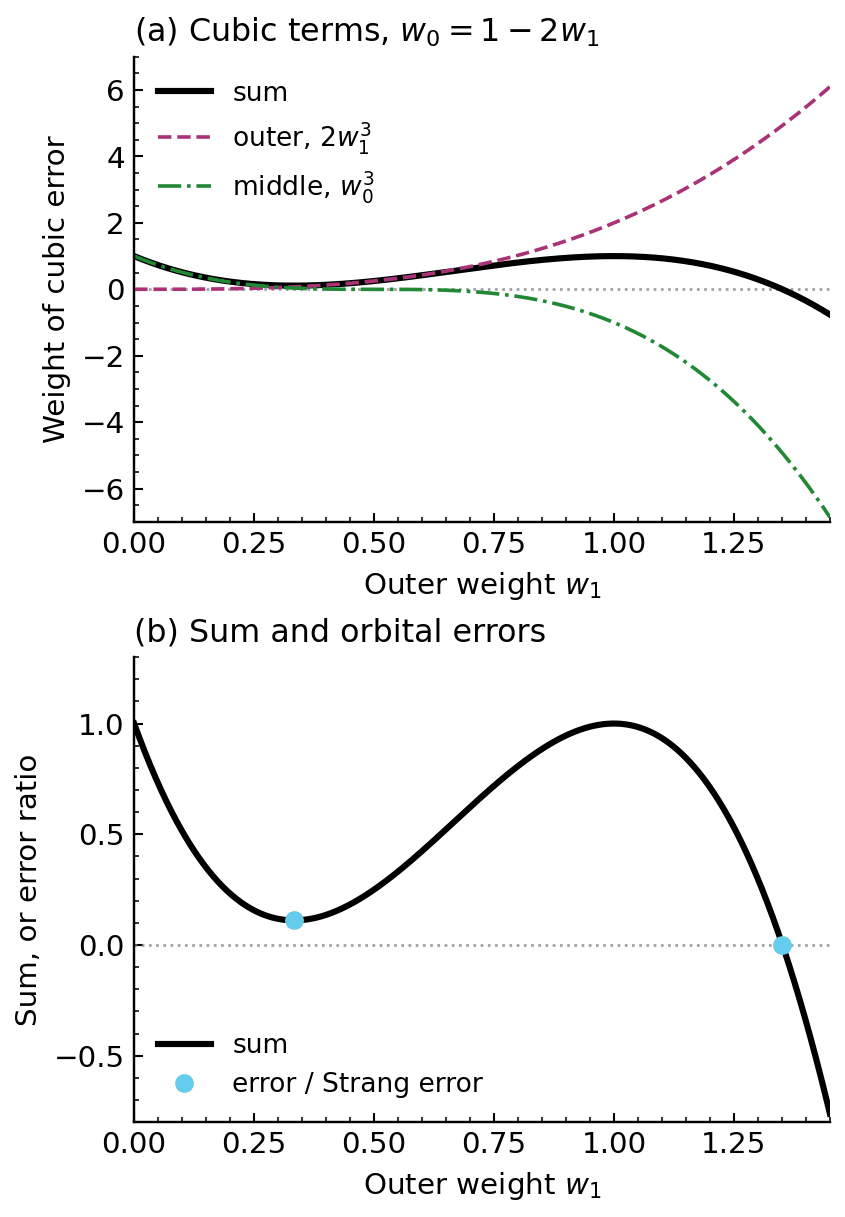

**Figure 1.** Cubic error of $S(w_1\tau)S(w_0\tau)S(w_1\tau)$, where $S$ is a Strang step, relative to one $S(\tau)$. (a) Contributions of the outer and middle steps. (b) Their sum on a larger scale; markers give orbital-error ratios at $\tau=1.25$ as for a driven one-dimensional two-electron model, measured against an adaptive Runge–Kutta solution on the same grid.

Each substep contributes a cubic error proportional to its weight cubed, so the sum $2w_1^3+w_0^3$ predicts the leading error ratio in magnitude. Both computed ratios follow it. The left marker sits at the minimum, where the three steps are equal; the reciprocal of its height is the square of their number. At the right marker the cubic error vanishes through cancellation: in Fig. 1a, each contribution there is several times the full Strang error.

This cancellation makes the weight sensitive to rounding. Between $w_1=1.25$ and $1.45$, the curve in Fig. 1b falls with a mean slope of about $-6.5$. Rounding the root, $1.3512$, to $1.35$ should therefore leave $0.0012\times6.5\approx0.008$ of the Strang error, well above the computed ratio of $0.0009$. Refining $\tau$ cannot remove this fraction: the rounded scheme is asymptotically second order. To keep its contribution below the computed ratio, $w_1$ must be accurate to $0.0009/6.5\approx1.4\times10^{-4}$; the exact-weight ratio scales as $\tau^2$, so halving $\tau$ tightens this limit fourfold.